**How far forward does a sputtered W atom get in Ar by its 12th collision?**

I am modelling tungsten sputtering in argon at 1 Pa and 300 K. A W atom leaves the target with an assumed energy of 2 eV and collides with Ar atoms as a hard sphere. The distance between the centres at contact is an assumed d = 0.3 nm. The masses are M = 183.84 amu for W and m = 39.948 amu for Ar. I treat the Ar atoms as being at rest before each collision, and the gas as ideal, uniform and unbounded.

I follow every atom to its collision number N = 12 and call it thermalised there. My criterion is that the mean energy has dropped to (3/2)k_B·T or below.

1. Does N = 12 meet that criterion?
2. What is the mean displacement along the initial direction, from the target to the 12th collision?
3. May I use the transport length λ/(1−c) instead, where λ is the mean free path and c the mean cosine of the deflection angle?

----------------------------------------

**Answer**

In your model the mean forward distance is 161 mm. The transport length is 931 mm, so it can't replace the finite-N result here. The derivation needs three things: λ, c, and the way direction is forgotten from one collision to the next.

**Step 1: the mean free path**

The Ar atoms are at rest, so the W atom hits every Ar centre that lies within d of its line of flight. It sweeps out the cross-section

σ = πd² = 0.283 nm².

The ideal gas law gives the number density

n = p/(k_B·T) = 2.41 × 10²⁰ m⁻³.

For independently placed gas atoms, the free flight lengths ℓ have the probability density nσ·exp(−nσℓ). Their mean is

λ = 1/(nσ) = k_B·T/(πd²p) = 14.6 mm.

There is no factor √2, because the targets don't move. Neither n nor σ depends on the speed of the W atom, so λ stays the same as the atom slows down.

**Step 2: the mean deflection cosine**

Let b be the impact parameter and χ the scattering angle in the centre-of-mass frame. Hard-sphere reflection gives χ = π − 2·arcsin(b/d), so

cos χ = 2b²/d² − 1.

Impact points are spread evenly over the disc of area πd². Hence b² is uniform between 0 and d², and x = cos χ is uniform between −1 and 1.

Now go back to the laboratory frame. If the W atom arrives with speed v, its velocity after the collision has these components:

along the old direction: v(M + m·x)/(M + m)
across it: v·m·√(1−x²)/(M + m)

With μ = m/M, the cosine of the laboratory deflection angle θ is therefore

cos θ = (1 + μx)/√(1 + μ² + 2μx).

To average it over x, substitute s = √(1 + μ² + 2μx). Then dx = s·ds/μ and 1 + μx = (s² + 1 − μ²)/2. Since μ < 1, s runs from 1−μ to 1+μ:

c = ½ ∫ cos θ dx
= (1/4μ) ∫ (s² + 1 − μ²) ds
= (1/4μ)·[(6μ + 2μ³)/3 + 2μ(1 − μ²)]
= 1 − μ²/3.

For your masses, μ = 0.2173 and c = 0.98426. The speed v has cancelled, so c is the same at every collision.

**Step 3: does N = 12 meet your criterion?**

Squaring and adding the two velocity components gives the energy ratio for one collision:

E′/E = (M² + m² + 2Mm·x)/(M + m)².

The mean of x is zero, so the mean ratio is

f = (M² + m²)/(M + m)² = 0.7067.

Successive values of x are independent, so the mean energy after k collisions is E₀·f^k, where E₀ is the starting energy:

after 11 collisions: 0.0439 eV
after 12 collisions: 0.0310 eV
threshold (3/2)k_B·T: 0.0388 eV

The mean crosses the threshold at collision 12, so your N meets the criterion.

This is a statement about the model with Ar at rest. At equal mean kinetic energy, the rms speed of W is √(m/M) = 0.466 times that of Ar. By the end of the sequence, thermal Ar at 300 K would thus move faster than the W atom. The stationary gas is a premise of the calculation there, and the distance below inherits it.

**Step 4: how the initial direction fades**

Let u₁ be the unit vector of the first flight, u₂ that of the second, and so on. A collision turns u_k by θ, with an azimuth φ that is uniform around u_k. The part of u_(k+1) perpendicular to u_k averages to zero over φ. What remains is

⟨u_(k+1)⟩ = c·u_k for a given u_k.

Apply this repeatedly, starting from u₁:

⟨u_k⟩ = c^(k−1)·u₁.

The first flight has the factor 1, because no collision has happened yet. The 12th flight has been preceded by 11 collisions.

**Step 5: add the flights**

There are N flights up to the Nth collision. Each length ℓ_k has the mean λ and is independent of the direction u_k. The mean displacement along u₁ is therefore

D_N = λ(1 + c + c² + … + c^(N−1)).

Multiply the bracket by (1 − c). All terms cancel except the first and the last, which leaves

D_N = λ(1 − c^N)/(1 − c).

Now put in the numbers:

c^N = 0.8266
(1 − c^N)/(1 − c) = 11.01
D_N = 14.6 mm × 11.01 = 161 mm

The mean path length actually travelled is Nλ = 176 mm. The forward distance is 91.8 % of that. Even the last flight contributes c^(N−1)·λ = 12.3 mm on average, because a W atom is deflected so little by the lighter Ar atom.

**Step 6: why the transport length doesn't work here**

Since 0 < c < 1, c^N tends to zero as N grows, and

D_∞ = λ/(1 − c) = 3λ(M/m)² = 931 mm.

At finite N the atom has covered the fraction 1 − c^N of this limit. For N = 12 that is 17.3 %, so the transport length would overstate your distance by a factor of 5.77.

To reach 9/10 of the limit you need c^N ≤ 1/10, that is

N ≥ ln 10/(−ln c) = 145.1.

Your mean energy meets the thermal criterion long before the direction is forgotten: energy falls by the factor f per collision, but the mean direction cosine falls by the factor c, which is much closer to 1.

The plot below shows the mean forward distance D_N against the collision number N on logarithmic axes, for your masses at 1 Pa and 300 K with d = 0.3 nm. At N = 12 the curve still lies close to the path length Nλ and far below the transport length, which it approaches only at much larger N.

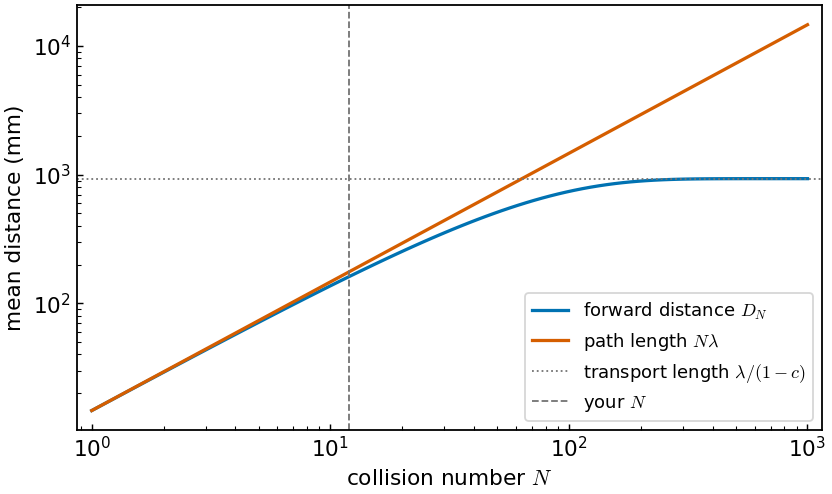

**Results**

1. Yes, the mean energy first falls below (3/2)k_B·T at collision 12.
2. The mean forward distance is D_N = 161 mm.
3. No, use the formula with c^N in it.

The distance is measured along the emission direction. If the atom leaves at an angle α to the target normal, its mean displacement along the normal is D_N·cos α, because the mean displacement vector is D_N·u₁. Both lengths scale as 1/(p·d²), so they rest on the assumed contact distance d.